\section*{In-plane distortion from flattening a bowed wafer}

A wafer of radius $R$ and thickness $t$ has a stress-free spherical bow $B$. When a chuck flattens it, a point on the front surface at distance $r$ from the centre shifts radially by
\begin{equation}
u(r)=-\frac{tB}{R^{2}}\,r ,\qquad |u(R)|=\frac{t|B|}{R}.
\label{eq:result}
\end{equation}
The shift is proportional to $r$, so it is a pure change of magnification. This page obtains it from a model with three surface normals and two panels, and then compares the model with a thin circular plate.

\subsection*{Conventions and premises}

\begin{itemize}
\item $B$ is the height of the centre of the midplane above the plane through its rim, in the free state. It is positive when the front surface is convex.
\item $u>0$ means a shift away from the centre. The coordinate $r$ is the distance from the centre in the flat state.
\item The free, bowed wafer carries no stress, and gravity is left out.
\item Straight normals to the midplane stay straight, keep their length $t$ and stay normal to the midplane (Kirchhoff's hypothesis).
\item The chuck makes the midplane flat. Midplane strain is neglected.
\end{itemize}

\subsection*{The smallest model: three normals, two panels}

Take a section through the wafer along a diameter. Keep three normals: one at the centre and one at each end of the diameter. Each is a rigid rung of length $t$. The midpoints of neighbouring rungs are joined by a straight midline of fixed length $R$. The front ends of neighbouring rungs are joined by a uniform elastic bar, and so are the back ends. The section therefore consists of two panels, which are mirror images of each other.

\textbf{Free state.} The three midpoints lie on a circle, and the rungs point along its radii. Let $\theta$ be the angle between neighbouring rungs, positive for a convex front. The central rung is vertical, so each midline slopes down from the centre at the angle $\theta/2$. The bow is
\begin{equation}
B=R\sin\frac{\theta}{2}.
\label{eq:bow}
\end{equation}

Put the origin at the midpoint of the central rung, with $x$ pointing to the right-hand rim and $z$ pointing up. The front end of the central rung is at $(0,\,t/2)$. The front end of the rim rung is at
\begin{equation}
x=R\cos\frac{\theta}{2}+\frac{t}{2}\sin\theta ,\qquad
z=-R\sin\frac{\theta}{2}+\frac{t}{2}\cos\theta .
\label{eq:coords}
\end{equation}
With $\sin\theta=2\sin(\theta/2)\cos(\theta/2)$ and $1-\cos\theta=2\sin^{2}(\theta/2)$, the differences between the two front ends become
\begin{equation}
\Delta x=\left(R+t\sin\frac{\theta}{2}\right)\cos\frac{\theta}{2},\qquad
\Delta z=-\left(R+t\sin\frac{\theta}{2}\right)\sin\frac{\theta}{2}.
\end{equation}
The front bar therefore has the free length
\begin{equation}
F=\sqrt{\Delta x^{2}+\Delta z^{2}}=R+t\sin\frac{\theta}{2}=R+\frac{tB}{R},
\label{eq:front}
\end{equation}
where the last step uses the bow relation (\ref{eq:bow}).

\textbf{Flat state.} The midlines lie on one straight line and the rungs stand perpendicular to it. Each panel is a rectangle, and its front bar has length $R$. The distance from the centre to the rim, measured along the front face, has changed by
\begin{equation}
R-F=-\frac{tB}{R}.
\label{eq:rim}
\end{equation}
No small-angle step was used, so this holds exactly in the model.

\textbf{Points between centre and rim.} The front bar is uniform, so a mark keeps its fractional position along it. A mark at $r$ in the flat state was at the distance $rF/R$ along the bar in the free state. Its shift is
\begin{equation}
u(r)=r-\frac{rF}{R}=-\frac{tB}{R^{2}}\,r ,
\end{equation}
which is the stated result (\ref{eq:result}). For a convex front the shift is inward. On the back face the rung ends lie on the other side of the midline, so $t$ is replaced by $-t$ and the shift changes sign.

\subsection*{Numbers}

Take a silicon wafer with a diameter of 300 mm, a thickness of 775 µm and a bow of 30 µm, with the front convex. The angle between neighbouring rungs is 0.400 mrad. The table lists the shift calculated from the rung coordinates (\ref{eq:coords}) and from the general formula (\ref{eq:result}).

\begin{center}
\begin{tabular}{ccc}
$r$ (mm) & inward shift, model (nm) & inward shift, formula (nm)\\
\hline
50 & 51.7 & 51.7\\
100 & 103 & 103\\
150 & 155 & 155
\end{tabular}
\end{center}

The magnification change has the magnitude $t|B|/R^{2}$, which is 1.03 parts per million. No elastic constant enters, because the premises fix the flat shape and the directions of the normals.

The rim formula can also be turned round. If the rim shift may be at most $d$, the bow must satisfy $|B|\le Rd/t$. For $d=$ 10 nm this gives a largest bow of 1.94 µm.

\subsection*{Comparison with the circular plate}

For a spherical cap, the midplane height to first order in $B$ is
\begin{equation}
w_0(r)=B\left(1-\frac{r^{2}}{R^{2}}\right).
\end{equation}
To the same order, the upward normal has the radial component $-dw_0/dr$. A front point lies at $t/2$ along this normal, so its radial position in the free state is
\begin{equation}
r-\frac{t}{2}\frac{dw_0}{dr}=r+\frac{tB}{R^{2}}\,r .
\end{equation}
In the flat state the normal is vertical and the front point is at $r$. The difference is again $u=-tBr/R^{2}$.

The plate adds the second in-plane direction. The radial strain of the front face is $du/dr$ and the hoop strain is $u/r$. Both equal $-tB/R^{2}$, so the front face is scaled equally in all in-plane directions. This completes the step from a change of length in the section to a magnification of the disc.

\subsection*{Distance along the face and horizontal position}

The model measures distance along the front face, whereas the plate calculation uses the horizontal radius. The rung coordinates show how the two are related. The horizontal shift of the front end of the rim rung is
\begin{equation}
u_x=R-x=R\left(1-\cos\frac{\theta}{2}\right)-\frac{tB}{R}\cos\frac{\theta}{2}.
\end{equation}
The first term is the outward motion of the midline end as the section straightens. It starts at order $B^{2}$, so to first order in $B$ both measures give $-tB/R$. For the numbers above, the first term is 3.00 nm outward and the second is 155 nm inward.

The two measures of the rim shift start out together and separate as the bow grows. They are plotted against $B$ for the two-panel model with the diameter held at 300 mm and the thickness at 775 µm. The shift along the face stays proportional to $B$, whereas the horizontal shift turns back and becomes outward near $B=2t$.

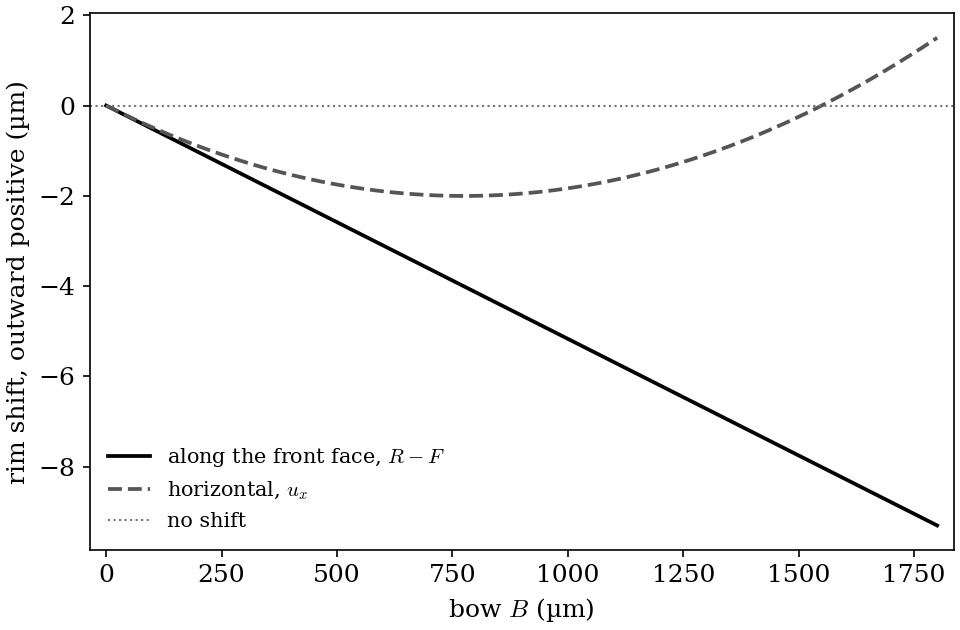

In a disc, the same outward motion would lengthen the midplane's rim circle and so strain the midplane. Neglecting midplane strain and working to first order in $B$ removes this term from the general formula.

\subsection*{From two panels to a smooth arc}

Replace each straight midline by a circular arc of the same length $R$, along which the normal turns by a total angle $\Phi$. The bow and the front length from centre to rim are
\begin{equation}
B=\int_0^{R}\sin\frac{\Phi s}{R}\,ds=\frac{R(1-\cos\Phi)}{\Phi},\qquad
F_{\mathrm{arc}}=R+\frac{t\Phi}{2}.
\end{equation}
Flattening changes the front length by $-t\Phi/2$. Divided by the two-panel value $-tB/R$, this is
\begin{equation}
\frac{\Phi^{2}}{2(1-\cos\Phi)}=1+\frac{\Phi^{2}}{12}+\dots
\end{equation}
The smooth arc and the two panels therefore agree to first order in $B$. For the wafer above, the leading relative difference $\Phi^{2}/12$ is 13 parts per billion. Three normals already contain the whole first-order result: the rim normal turns through $2B/R$ on flattening, and its front end sits at the lever arm $t/2$.